Dear colleague,

In the model below, the ratio of the final to the initial bond line is governed by one dimensionless number, which compares the squeezing accumulated before gelation with the initial gap. I take two rigid, parallel discs of radius $R$, pressed together by a constant net force $F$. The adhesive is Newtonian and incompressible, fills the gap $h\ll R$ out to the edge, does not slip, and flows without inertia or capillary forces. Its viscosity $\eta(t)$ is uniform in space. At the gel time $t_g$ the gap freezes at $h_f$, without later shrinkage.

\textbf{From force to gap.} With $p$ the pressure above ambient, the outward flux per unit circumference is $-(h^3/12\eta)\,\partial p/\partial r$. Volume conservation makes it $-r\dot h/2$. Integrating with $p(R)=0$ gives
\begin{equation}
p=-\frac{3\eta\dot h}{h^3}(R^2-r^2),\qquad
F=\int_0^R 2\pi r\,p\,dr=-\frac{3\pi\eta R^4}{2h^3}\,\dot h .
\end{equation}
Since $d(h^{-2})/dt=-2\dot h/h^3$, integration from the initial gap $h_0$ yields
\begin{equation}
\frac1{h_f^2}=\frac1{h_0^2}+\frac{4F}{3\pi R^4}\,\Phi,\qquad
\Phi=\int_0^{t_g}\frac{dt}{\eta(t)} .
\label{eq:gap}
\end{equation}
For $\eta=\eta_0e^{t/\tau}$ up to gelation, the fluidity integral is
\begin{equation}
\Phi=\frac{\tau}{\eta_0}\left(1-e^{-t_g/\tau}\right)
\longrightarrow\frac{\tau}{\eta_0}\qquad(t_g/\tau\to\infty).
\end{equation}

\textbf{Dimensional analysis.} The seven quantities $h_f,h_0,R,F,\eta_0,\tau,t_g$ contain three independent dimensions, so four groups remain: $h_f/h_0$, $h_0/R$, $F\tau/(\eta_0R^2)$ and $g=t_g/\tau$. Equation~\eqref{eq:gap} merges the second and third:
\begin{equation}
a=\frac{4Fh_0^2\tau}{3\pi R^4\eta_0},\qquad
S=a(1-e^{-g}),\qquad
\frac{h_f}{h_0}=\frac1{\sqrt{1+S}} .
\end{equation}

\textbf{Weak and strong squeezing.} Expanding in $S$ and in $1/S$ gives
\begin{equation}
\frac{h_f}{h_0}=1-\frac S2+O(S^2),\qquad
\frac{h_f}{h_0}=\frac1{\sqrt S}\left[1-\frac1{2S}+O(S^{-2})\right].
\label{eq:limits}
\end{equation}
The leading terms cross at $S=1$, where $h_f=h_0/\sqrt2$. With the other parameters held fixed,
\begin{equation}
S=\frac F{F_c}=\left(\frac{h_0}{h_*}\right)^2=\left(\frac{R_c}{R}\right)^4=\frac{\eta_c}{\eta_0},
\qquad h_*=\sqrt{\frac{3\pi R^4}{4F\Phi}} .
\end{equation}
Inserting these ratios in \eqref{eq:limits} gives both regimes of $F$, $h_0$, $R$ and $\eta_0$, with their corrections. Small $F$ or $h_0$, and large $R$ or $\eta_0$, mean weak squeezing. A thick initial layer forgets its thickness: $h_f=h_*[1-h_*^2/(2h_0^2)+\dots]$. In this strong regime $h_f\propto R^2F^{-1/2}$, so doubling $R$ quadruples the bond line at fixed force but doubles it at fixed mean pressure $F/(\pi R^2)$.

The full ratio $h_f/h_0=1/\sqrt{1+S}$ is compared with its leading terms for weak and strong squeezing, 1 and $1/\sqrt S$, as a function of $S$ on logarithmic axes; no other parameter enters. The full curve lies below both terms and approaches one on each side of $S=1$. At the crossing itself it is lower than their common value by the factor $1/\sqrt2$, so the change of regime is gradual.

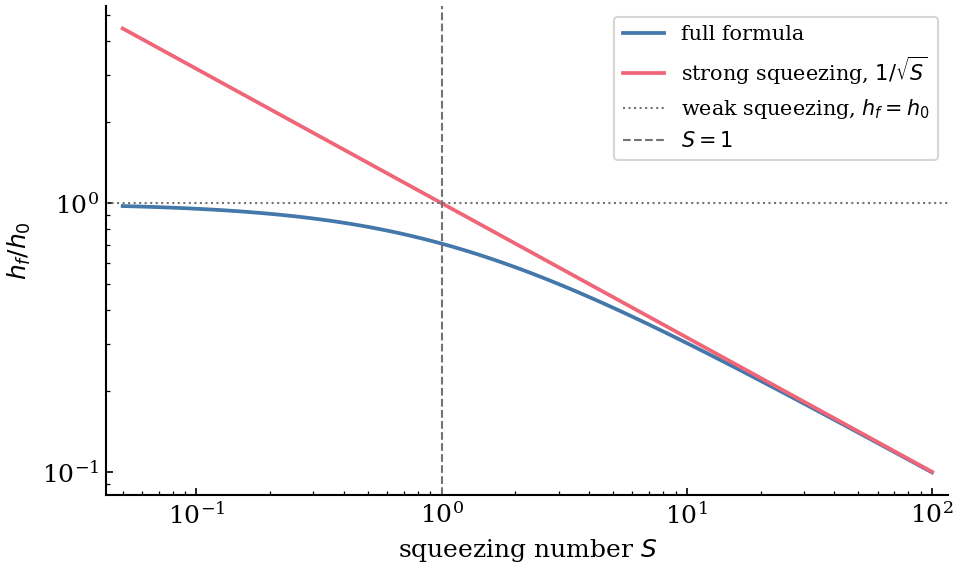

\textbf{The two times.} These saturate instead. For the gel time at fixed $\tau$,
\begin{equation}
\frac{h_f}{h_0}\simeq
\begin{cases}
1-\dfrac{a\,t_g}{2\tau}, & t_g\to0,\\
\dfrac1{\sqrt{1+a}}\left[1+\dfrac{a\,e^{-t_g/\tau}}{2(1+a)}\right], & t_g\to\infty .
\end{cases}
\label{eq:gel}
\end{equation}
For $\tau$ at fixed $t_g$, put $b=a\,t_g/\tau$, which does not contain $\tau$. Then $e^{-g}\to0$ gives the first limit, and $1-e^{-g}=g-g^2/2+\dots$ the second:
\begin{equation}
\frac{h_f}{h_0}\simeq
\begin{cases}
1-\dfrac{b\,\tau}{2t_g}, & \tau\to0,\\
\dfrac1{\sqrt{1+b}}\left[1+\dfrac{b\,t_g}{4(1+b)\tau}\right], & \tau\to\infty .
\end{cases}
\end{equation}
The two limits of $\Phi$, $\tau/\eta_0$ and $t_g/\eta_0$, cross at $\tau=t_g$: for $\tau\ll t_g$ the viscosity rise limits $\Phi$, for $\tau\gg t_g$ gelation does. The condition $S=1$ is a separate crossover. It lies at
\begin{equation}
t_c=-\tau\ln\left(1-\frac1a\right)\ (a>1),\qquad
\tau_c\left(1-e^{-t_g/\tau_c}\right)=\frac{t_g}{b}\ (b>1).
\end{equation}
If $a\le1$, no delay of gelation reaches $S=1$; if $b\le1$, no slowing of the viscosity rise does.

\textbf{Your die.} I represent the 5 mm die by a disc of that diameter and the fast-curing epoxy by a model adhesive. The assumed parameters are the working values of $F$, $h_0$, $\eta_0$, $\tau$ and $t_g$ in the table; $R$ is half the given diameter. Each crossover is the value at which $S=1$ when the other parameters keep their working values.

\begin{center}
\begin{tabular}{lll}
Parameter & Working value & Crossover \\ \hline
$F$ & 1 N & 0.0369 N \\
$h_0$ & 50 $\mu$m & 9.61 $\mu$m \\
$R$ & 2.50 mm & 5.70 mm \\
$\eta_0$ & 10 Pa\,s & 271 Pa\,s \\
$\tau$ & 10 s & 0.368 s \\
$t_g$ & 60 s & 0.375 s
\end{tabular}
\end{center}

Here $S=$ 27.1, on the strong-squeezing side. The full formula gives $h_f=$ 9.43 $\mu$m. The leading strong-squeezing term gives 9.61 $\mu$m, and its first correction brings this to 9.43 $\mu$m. By \eqref{eq:gel}, the finite gel time thickens the bond line by 0.120\% relative to $t_g\to\infty$. For this model, therefore, changing $\tau$ moves the result much more than delaying gelation: doubling $\tau$ at fixed $t_g$ gives 6.89 $\mu$m, while doubling $t_g$ at fixed $\tau$ gives 9.42 $\mu$m.